# One energized molecule between two collisions

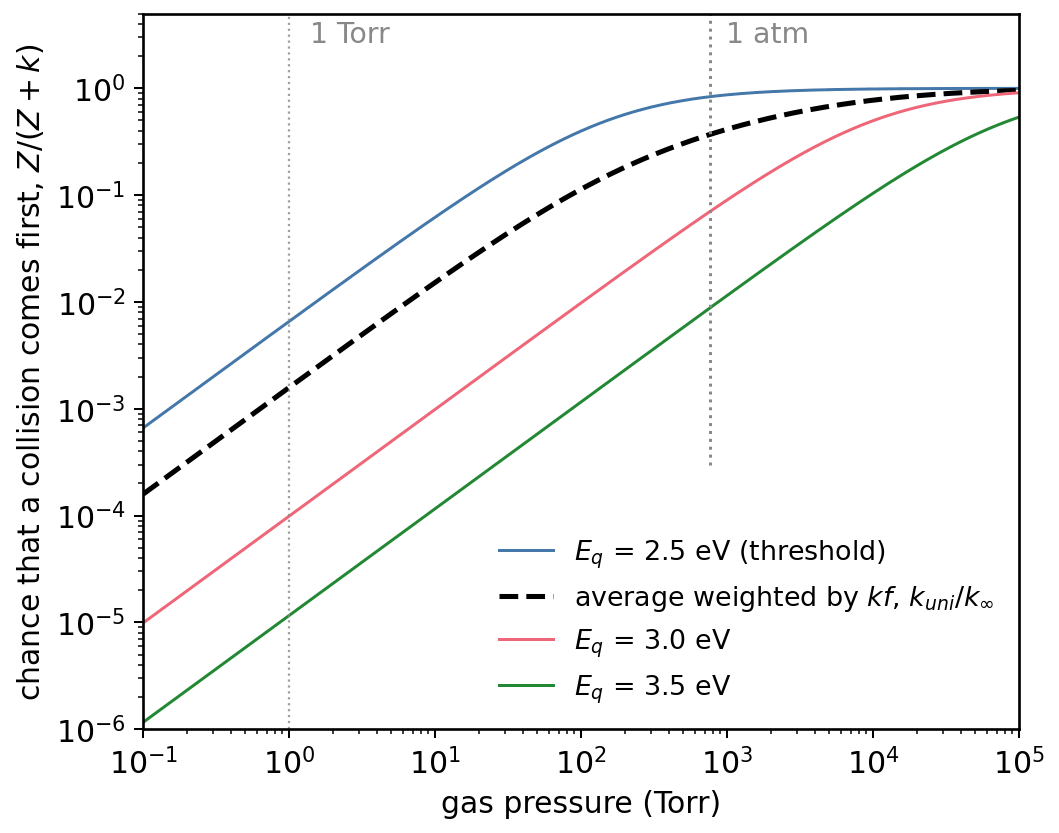

Follow one molecule resembling silane in a gas at 900 K. A collision has just lifted its vibrational energy $E_q$, counted from its lowest level, to the 2.5 eV needed to lose H$_2$ or above. Two events now compete: the next collision, at rate $Z$, and decomposition, at rate $k(E_q)$.

**The race.** For constant rates, the chance that the collision wins is $Z/(Z+k)$. In this model $Z = 5.9\times10^6$ s$^{-1}$ per Torr. While $Z\ll k$, the chance is $Z/k$, a line of slope one on these axes. When $Z\gg k$, it levels off at one. Each solid curve is therefore the same shape, shifted sideways by its $k$.

**Reading the clock.** At a height of one half, $Z=k$. The salmon curve reaches that height at about $10^4$ Torr. Multiply by $5.9\times10^6$ s$^{-1}$ per Torr: the result is the decomposition rate at 3.0 eV, about $6\times10^{10}$ s$^{-1}$.

**More energy, less time.** On the 1 Torr line, compare the gap from blue to salmon with the gap from salmon to green. Both are steps of 0.5 eV, yet the first is much larger. The rate is $k = LW^\ddagger/h\rho$, with $L$ equivalent exits, $W^\ddagger$ accessible vibrational levels at the saddle, and $\rho$ the molecule's density of states; the levels come from smoothed harmonic counts with rough input frequencies. At threshold $W^\ddagger=1$. The first half electronvolt turns one level into many; the second multiplies that number by a smaller factor.

**From one molecule to the gas.** Assume that every collision restores the thermal distribution $f(E_q)$. Molecules then enter an energy interval at rate $Zf$ and leave at rate $Z+k$ per molecule, so the population is $fZ/(Z+k)$. The chance in the race is also the fraction of the equilibrium population that remains. Weighting it by the equilibrium reaction flux $kf$ gives the dashed curve, the thermal rate $k_{uni}$ relative to its high-pressure limit $k_\infty$.

**Why the dashed bend is so wide.** Extend the straight low-pressure part of the dashed curve up to one. It arrives at about 600 Torr, where a molecule with a single $k$ would have a chance of one half. Read the dashed curve there: it is clearly lower. Molecules near threshold have small $k$ and level off early, while those with more energy are still on their rising lines. The average spreads the bend over all their turning points.

**Back at 1 Torr.** Our molecule almost always decomposes before it is hit again. The flux $kf$ times the chance $Z/k$ leaves $Zf$: the decomposition rate $k$ has cancelled. Making energized molecules fall apart faster would hardly speed up the reaction, because collisions set the pace by supplying them.